\section*{Silicide growth limited by emitted self-interstitials}

\subsection*{Statement}

A spherical silicide precipitate of radius $r$ grows in silicon from a dissolved metal M. Each metal atom precipitated emits $b>0$ silicon self-interstitials I. Let $C_M^{eq}$ be the metal concentration in equilibrium with the silicide when the self-interstitials have their equilibrium concentration $C_I^{eq}$. Far from the precipitate, $C_M=S\,C_M^{eq}$ with $S>1$, and $C_I=C_I^{eq}$. Define
\begin{equation}
P_M=D_M C_M^{eq},\qquad P_I=D_I C_I^{eq},\qquad \rho=\frac{P_M}{P_I}.
\label{eq:defs}
\end{equation}

If metal transport is fast enough to keep the interface at the distant metal concentration, the number of metal atoms consumed per unit time is
\begin{equation}
J_I=4\pi r P_I\,\frac{S^{1/b}-1}{b}.
\label{eq:law}
\end{equation}

For finite metal transport, the rate is
\begin{equation}
J=4\pi r P_M(S-s)=4\pi r P_I\,\frac{s^{1/b}-1}{b},\qquad 1<s<S,
\label{eq:coupled}
\end{equation}
where $s=C_M(r)/C_M^{eq}$ is the root of the second equality. At fixed $S$ and $\rho$, the limit $b\to0^+$ is
\begin{equation}
J\to J_M=4\pi r P_M(S-1),
\label{eq:metal}
\end{equation}
which is growth limited by metal transport.

The premises are dilute solutions, stationary diffusion around a sphere held at radius $r$, local equilibrium at the interface, and no interfacial energy or stress. Vacancies take no part, and self-interstitials have no sinks near the precipitate.

\subsection*{Setting}

The Cu$_3$Si model is at 600 $^\circ$C with $S=$ 100 and $r=$ 50 nm. Its assumed parameters are $b=$ 0.5, $P_I=$ 0.005 cm$^{-1}$\,s$^{-1}$ and $P_M=$ 3 × 10¹⁰ cm$^{-1}$\,s$^{-1}$. Equation \eqref{eq:law} gives $J_I=$ 0.00628 s$^{-1}$.

The comparison case is a nearly volume-matched model of NiSi$_2$ with assumed $b=$ 0.05; the positive sign is part of the assumption. It keeps the same $T$, $S$, $r$, $P_I$ and $P_M$, so that $b$ alone changes.

\subsection*{Wrong attempt: this argument is invalid}

``Metal transport is fast in the Cu$_3$Si model. The metal transport product is the same in the NiSi$_2$ model, so its interface also has
\begin{equation}
C_M(r)=S\,C_M^{eq}.
\label{eq:fault}
\end{equation}
Equation \eqref{eq:law} therefore applies with the smaller $b$, and the precipitate consumes 6.28 × 10³⁴ metal atoms per second.''

This answer is wrong.

\subsection*{Symptom}

Metal must diffuse to the precipitate before it can be consumed. The largest stationary supply belongs to a perfect sink, $C_M(r)=0$, and equals
\begin{equation}
J_{\mathrm{sink}}=4\pi r P_M S.
\label{eq:sink}
\end{equation}
Here it is 1.88 × 10⁸ s$^{-1}$. The claimed consumption is 3.33 × 10²⁶ times this ceiling, so it violates conservation of metal.

\subsection*{Faulty line}

The fault is equation \eqref{eq:fault}. Whether metal transport is fast depends on the flux it must carry, not on $P_M$ alone. As $b$ falls, each metal atom leaves fewer self-interstitials to remove, and their permitted concentration at the interface, $S^{1/b}C_I^{eq}$, rises. Both changes raise the demand for metal, while the supply stays bounded by equation \eqref{eq:sink}.

\subsection*{Mended derivation}

\paragraph{Interface condition.} Let the silicide contain $n$ silicon atoms per metal atom. Precipitation of one metal atom is
\begin{equation}
\mathrm{M}+(n+b)\,\mathrm{Si}_{\mathrm{lattice}}\longrightarrow \mathrm{MSi}_n+b\,\mathrm{I}.
\label{eq:reaction}
\end{equation}
The reaction is in equilibrium at $C_M^{eq}$ and $C_I^{eq}$. In dilute solution its driving energy at other concentrations is therefore
\begin{equation}
A=k_BT\left[\ln\frac{C_M(r)}{C_M^{eq}}-b\ln\frac{C_I(r)}{C_I^{eq}}\right].
\label{eq:affinity}
\end{equation}
Local equilibrium requires $A=0$, hence
\begin{equation}
\frac{C_I(r)}{C_I^{eq}}=s^{1/b}.
\label{eq:massaction}
\end{equation}
With $s=S$ in the Cu$_3$Si setting, the metal supplies $k_BT\ln S=$ 0.347 eV per atom. This raises the chemical potential of each emitted self-interstitial by 0.693 eV.

\paragraph{Diffusion.} At distance $x\ge r$ from the centre, the stationary spherical solution for either species is
\begin{equation}
C(x)=C(\infty)+\left[C(r)-C(\infty)\right]\frac{r}{x}.
\label{eq:profile}
\end{equation}
The outward current is $-4\pi x^2D\,dC/dx=4\pi rD[C(r)-C(\infty)]$. Metal flows inward at rate $J$ and self-interstitials flow outward at rate $bJ$:
\begin{align}
J&=4\pi rP_M(S-s),\label{eq:supply}\\
bJ&=4\pi rP_I\left(s^{1/b}-1\right).\label{eq:drain}
\end{align}
Elimination of $J$ gives equation \eqref{eq:coupled}. Between $s=1$ and $s=S$ the supply falls continuously to zero, while the rate permitted by self-interstitial removal rises continuously from zero. They therefore meet at one root.

\paragraph{Fast metal transport.} Equations \eqref{eq:supply} and \eqref{eq:drain} give $S-s=(s^{1/b}-1)/(b\rho)<(S^{1/b}-1)/(b\rho)$. For $0<b\le1$, the mean value theorem gives $S^{1/b}-s^{1/b}\le b^{-1}S^{1/b-1}(S-s)$. Together these yield
\begin{equation}
0<\frac{J_I-J}{J_I}<\frac{S^{1/b-1}}{b^2\rho}.
\label{eq:criterion}
\end{equation}
Equation \eqref{eq:law} follows as $\rho\to\infty$ at fixed $b$ and $S$. A small right-hand side is a sufficient test for using it.

\paragraph{Small emission number.} Since $s>1$, the same two balances give $s^{1/b}=1+b\rho(S-s)<1+b\rho(S-1)$. Thus
\begin{equation}
1<s<\left[1+b\rho(S-1)\right]^b.
\label{eq:bracket}
\end{equation}
The upper bound tends to 1 as $b\to0^+$, which proves equation \eqref{eq:metal}.

For the NiSi$_2$ model, the root is $s=$ 4.71, and the corrected rate is $J=$ 1.80 × 10⁸ s$^{-1}$. This is 96.3 percent of the metal-limited rate $J_M$.

\subsection*{Size of the error}

Since $J<J_M$, the factor by which equation \eqref{eq:law} overstates the rate satisfies
\begin{equation}
\frac{J_I}{J}>\frac{S^{1/b}-1}{b\rho(S-1)}.
\label{eq:error}
\end{equation}
At 600 $^\circ$C and $S=$ 100, the two models give:

\begin{center}
\begin{tabular}{lccc}
\hline
Model & $b$ & $J_I$ from \eqref{eq:law} (s$^{-1}$) & $J$ from \eqref{eq:coupled} (s$^{-1}$)\\
\hline
Cu$_3$Si & 0.5 & 0.00628 & 0.00628\\
NiSi$_2$ & 0.05 & 6.28 × 10³⁴ & 1.80 × 10⁸\\
\hline
\end{tabular}
\end{center}

For Cu$_3$Si, equation \eqref{eq:criterion} bounds the relative excess of the law by 6.67 × 10⁻¹¹. For NiSi$_2$, the law overstates the rate by a factor of 3.50 × 10²⁶. These values belong to the models with the stated assumed parameters.

The emission number $b$ is varied from the NiSi$_2$ value 0.05 to the Cu$_3$Si value 0.5, with $S=$ 100, $r=$ 50 nm, $P_I=$ 0.005 cm$^{-1}$\,s$^{-1}$ and $P_M=$ 3 × 10¹⁰ cm$^{-1}$\,s$^{-1}$ held fixed, and the plot compares $J_I$ from equation \eqref{eq:law} with $J$ from equation \eqref{eq:coupled}. At the larger values of $b$ the two curves coincide. Towards small $b$, $J$ levels off near the metal-limited rate $J_M$, while $J_I$ keeps rising far above it.

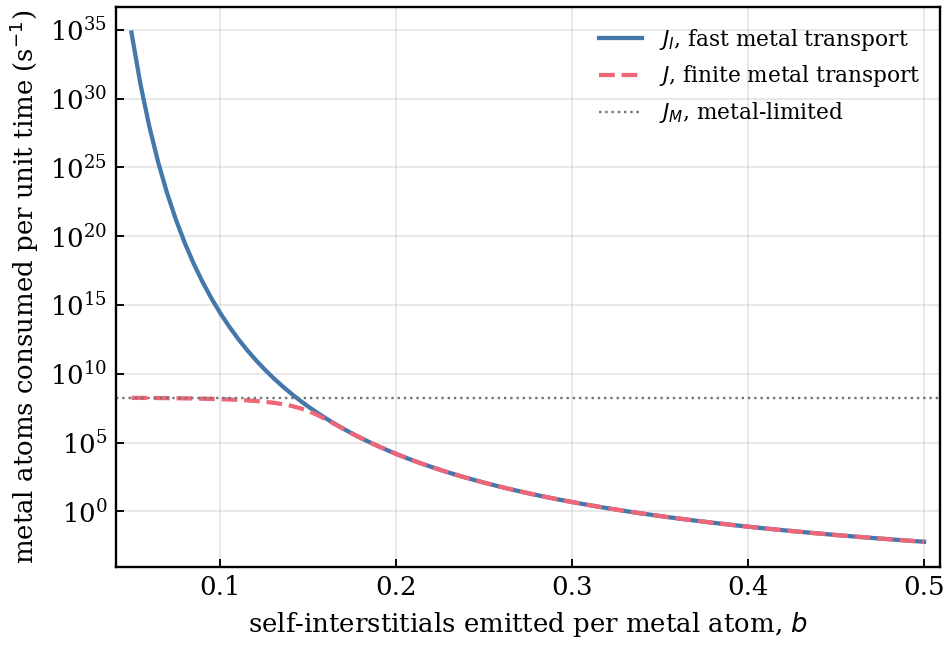

